Dear Ingrid,

The density matrix of an insulator decays exponentially with the number of hops between two orbitals. The six problems below derive the decay rate from the gap and the spectral width, show that it cannot be improved for a two-band model on the rock-salt lattice, and end with numbers for MgO.

Conventions. H is a Hermitian one-electron Hamiltonian in an orthonormal basis of localised orbitals. Two orbitals i ≠ j are neighbours if H_ij ≠ 0, and d(i,j) is the smallest number of neighbour steps from i to j. Energies are counted from the middle of the gap. The spectrum lies in [−B, −Δ] and [Δ, B] with 0 < Δ < B and contains all four end points, so the gap is 2Δ and the full width, gap included, is 2B. I write

A = H/B,  a = Δ/B,  h = (1 − a)/(1 + a),  κ = artanh a.

Here a is the gap divided by the full width, and κ = ½ ln[(1 + a)/(1 − a)] gives h = e^(−2κ). The density matrix per spin at zero temperature is the projector P on the negative energies,

P = (1 − S)/2,  S = sign(A).

PROBLEM 1. From polynomials to matrix elements

A polynomial p of degree n satisfies |sign(x) − p(x)| ≤ ε on the spectrum of A. Show that |P_ij| ≤ ε/2 whenever d(i,j) > n.

Solution. The element (A^k)_ij is a sum over walks of k factors from i to j. Each factor either moves to a neighbour or, through a diagonal element, stays in place. A walk with k < d(i,j) cannot arrive, so (A^k)_ij = 0 for every k ≤ n, and therefore p(A)_ij = 0.

For i ≠ j the unit matrix drops out of P, which leaves P_ij = −S_ij/2. Hence

|P_ij| = ½ |(S − p(A))_ij| ≤ ½ ‖S − p(A)‖ ≤ ε/2.

The first inequality holds because no matrix element exceeds the operator norm. The second holds because the norm of a function of a Hermitian matrix is the largest absolute value of that function on the spectrum.

The question is now how fast a polynomial can approach the sign function on two intervals.

PROBLEM 2. The inverse square root on one interval

Since sign(x) = x (x²)^(−1/2), it helps to approximate y^(−1/2) for y = x² in [a², 1]. Find a polynomial r_m(y) of degree m and bound its error.

Solution. Replace y by a variable u in [−1, 1] through

y = (1 + 2hu + h²)/(1 + h)².

At u = 1 this gives y = 1. At u = −1 it gives y = [(1 − h)/(1 + h)]² = a². The relation is linear, so a polynomial of degree m in u is one of degree m in y.

The generating function of the Legendre polynomials L_k, valid for 0 < h < 1, yields

y^(−1/2) = (1 + h) Σ_{k≥0} (−h)^k L_k(u).

Let r_m be the part of this sum with k ≤ m. Because |L_k(u)| ≤ 1 on [−1, 1], the remainder is bounded by a geometric series:

|y^(−1/2) − r_m(y)| ≤ (1 + h) h^(m+1)/(1 − h) = h^(m+1)/a.

The last step uses (1 − h)/(1 + h) = a. At y = a² the bound is attained, since L_k(−1) = (−1)^k makes all terms of the remainder positive.

PROBLEM 3. The decay bound

Combine the two results into a bound on P_ij, and find its rate for a small gap.

Solution. Take p(x) = x r_m(x²), whose degree n satisfies m + 1 = (n + 1)/2. For a ≤ |x| ≤ 1,

|sign(x) − p(x)| = |x| |(x²)^(−1/2) − r_m(x²)| ≤ h^(m+1)/a = (1/a) [(1 − a)/(1 + a)]^((n+1)/2).

The exponent contains half the degree because each power of y costs two powers of x.

For a pair at distance d ≥ 2, Problem 1 permits every m with m + 1 ≤ d/2. The largest one has m + 1 = ⌊d/2⌋, where ⌊ ⌋ rounds down. For d = 1 the zero polynomial has error 1, which is below 1/a. So for all i ≠ j

|P_ij| ≤ (1/2a) e^(−2κ⌊d/2⌋) ≤ (e^κ/2a) e^(−κd).

The density matrix decays at least at the rate κ = artanh a per step. The expansion κ = a + a³/3 + … shows that, to leading order in a small a, the rate is linear in gap over width.

The full rate κ = artanh a is compared with its small-gap form a in the figure, where both are plotted against gap over width. The curves merge at small a, while towards larger a the full rate bends upwards, away from the straight line. At a = 1/2 it is higher by 9.9 percent.

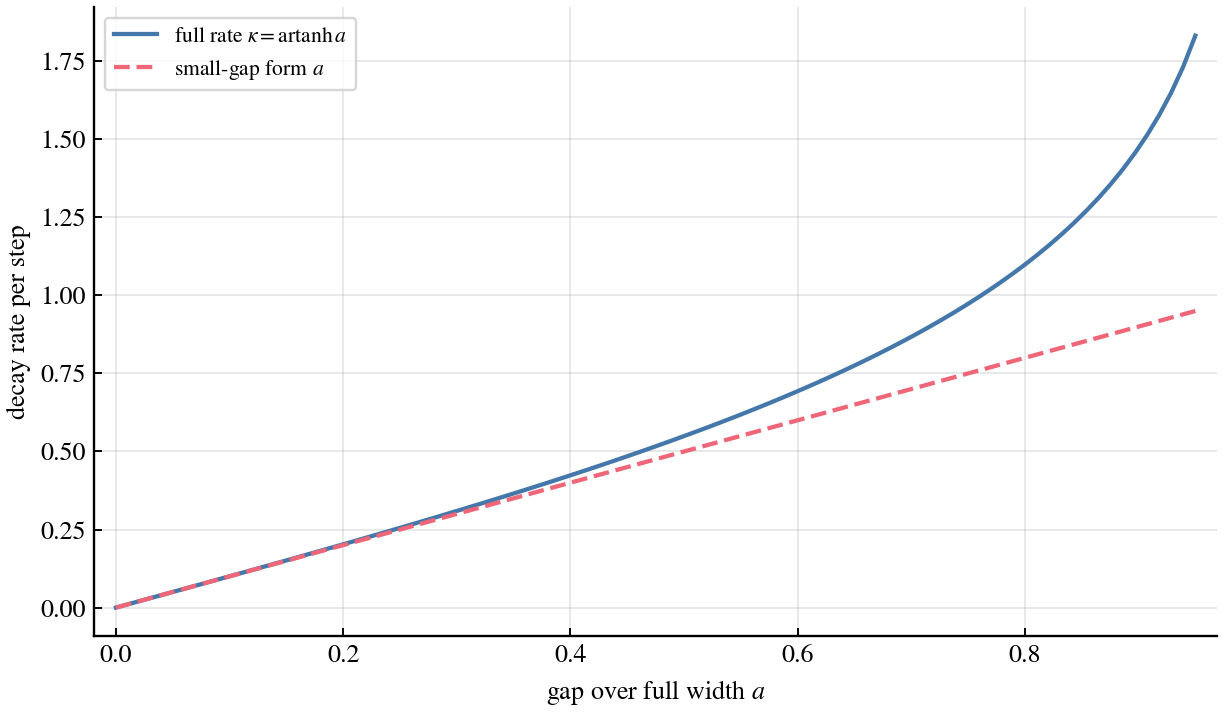

PROBLEM 4. A two-band model on the rock-salt lattice

Label the sites by integers r = (r_x, r_y, r_z), in units of the Mg–O spacing. Sites with an even coordinate sum are Mg and carry one s orbital at energy Δ. Sites with an odd sum are O and carry one p orbital, pointing along the direction (1, 1, 1), at energy −Δ. An s orbital couples to the p orbital one step ahead along each cubic axis with amplitude t > 0, and to the one a step behind with −t, because the opposite lobe faces it. All other couplings are set to zero. Find the band edges.

Solution. For wave vector k, in units of the inverse spacing, the coupling between the two sublattices has modulus 2t|sin k_x + sin k_y + sin k_z| = 6t|s|, with

s = (sin k_x + sin k_y + sin k_z)/3.

The two-by-two Hamiltonian has diagonal elements Δ and −Δ, so its energies are

E = ±√(Δ² + (6t)² s²).

At Γ the coupling vanishes and E = ±Δ, so the gap is 2Δ. The same edges occur wherever s = 0. At k_x = k_y = k_z = π/2 one has s = 1, which gives the outer edges ±B with

B = √(Δ² + (6t)²).

It follows that a = Δ/B and sinh κ = a/√(1 − a²) = Δ/(6t), hence

κ = arsinh(Δ/6t).

Each hop changes one coordinate by one, so the distance between two sites is d = |Δr_x| + |Δr_y| + |Δr_z|, where Δr is their separation.

PROBLEM 5. The rate cannot be improved

Show that no bound |P_ij| ≤ K e^(−κ'd) with κ' > κ holds for all pairs of this model.

Solution. Let S(r) be the element of S between the Mg site at the origin and the Mg site at r. In H² the couplings between the sublattices cancel, so (A²)^(−1/2) connects Mg with Mg and O with O. In S = A (A²)^(−1/2) the Mg–Mg element then picks up the diagonal energy a from A. With (6t/B)² = 1 − a² this means

Σ_r S(r) e^(ik·r) = a/√(a² + (1 − a²) s²).

The sum converges absolutely by Problem 3. Now set k_x = k_y = k_z = θ/2. The phase depends on r through r_x + r_y + r_z = 2l alone, and each integer l labels one plane of Mg sites normal to (1, 1, 1). Let f(l) be the sum of S(r) over plane l. Since

a² + (1 − a²) sin²(θ/2) = |1 − h e^(iθ)|²/(1 + h)²  and  a(1 + h) = 1 − h,

one obtains

Σ_l f(l) e^(ilθ) = (1 − h) (1 − h e^(iθ))^(−1/2) (1 − h e^(−iθ))^(−1/2).

The binomial series of each factor has the coefficients c_k h^k with c_k = (2k)!/(4^k k!²). Collecting the terms with phase e^(ilθ) for l ≥ 1 gives

f(l) = (1 − h) h^l Σ_{k≥0} c_k c_{k+l} h^(2k) ≥ (1 − h) c_l h^l.

The product l c_l² equals 1/4 at l = 1. From l to l + 1 it is multiplied by (2l + 1)²/[4l(l + 1)], which exceeds 1. So c_l ≥ 1/(2√l), and

f(l) ≥ [(1 − h)/(2√l)] e^(−2κl).

Every site of plane l has d ≥ 2l. The number of lattice sites at distance d ≥ 1 from the origin is 4d² + 2, the coefficient of z^d in [(1 + z)/(1 − z)]³, because each coordinate contributes 1 + 2z + 2z² + … . If |P_ij| ≤ K e^(−κ'd) held for all pairs, then

f(l) ≤ K Σ_{d≥2l} (8d² + 4) e^(−κ'd).

The right side is a polynomial in l times e^(−2κ'l). For κ' > κ it falls below the lower bound on f(l) at large l, which is a contradiction.

So κ is the largest rate that holds for all pairs of the model. It also follows that no other choice of polynomials in Problem 2 could have given a larger exponential rate, since Problem 1 would turn it into a faster decay of P.

PROBLEM 6. Numbers for MgO

The compiled gap of rock-salt MgO, with both band edges at Γ, is 7.83 eV (Miglio 2020). Identify it with 2Δ and take an assumed hopping t = 1.0 eV. Find the decay rate. Then find which elements of P must be stored if every discarded element is to be smaller than τ = 0.0001, and what this guarantees for the whole matrix.

Solution. The rate follows from Problem 4:

Half gap: Δ = 3.92 eV
Outer band edge: B = 7.16 eV
Gap over full width: a = 0.546
Decay rate: κ = 0.613 per step
Factor for two steps: h = 0.293

The rate exceeds its small-gap value a by 12 percent. These are numbers of the model, since t is assumed. Halving t raises κ to 1.08, and doubling t lowers it to 0.321, both per step.

For the storage, Problem 3 asks for the smallest integer q with

(1/2a) e^(−2κq) < τ.

This is q = 8. All elements with d ≥ 2q may be discarded, and those up to D = 2q − 1 = 15 steps are kept. Counting the sites within D steps gives, for each row of P,

M = 1 + Σ_{d=1}^{D} (4d² + 2) = (2D + 1)(2D² + 2D + 3)/3 = 4991 elements.

For N sites the storage is at most NM. The product of two matrices truncated in this way takes at most M² = 2.49 × 10⁷ multiplications per row. Neither M nor M² depends on N, so storage and multiplication count grow linearly with the size of the crystal.

The error of the whole matrix is a separate matter. The norm of the discarded Hermitian part is at most its largest row sum of absolute values. The distances 2j and 2j + 1 share one bound and together hold 8(4j² + 2j + 1) sites, so

‖discarded part‖ ≤ (1/2a) Σ_{j≥q} 8(4j² + 2j + 1) h^j = 0.17.

This guarantee is weaker than τ because many small elements add up in a row. If you need a given accuracy in the norm, choose q from this last sum instead. The sum decreases with q as h^q times a polynomial in q, so the same κ = arsinh(Δ/6t) sets the range in both cases: a larger gap shortens it, and a larger hopping lengthens it.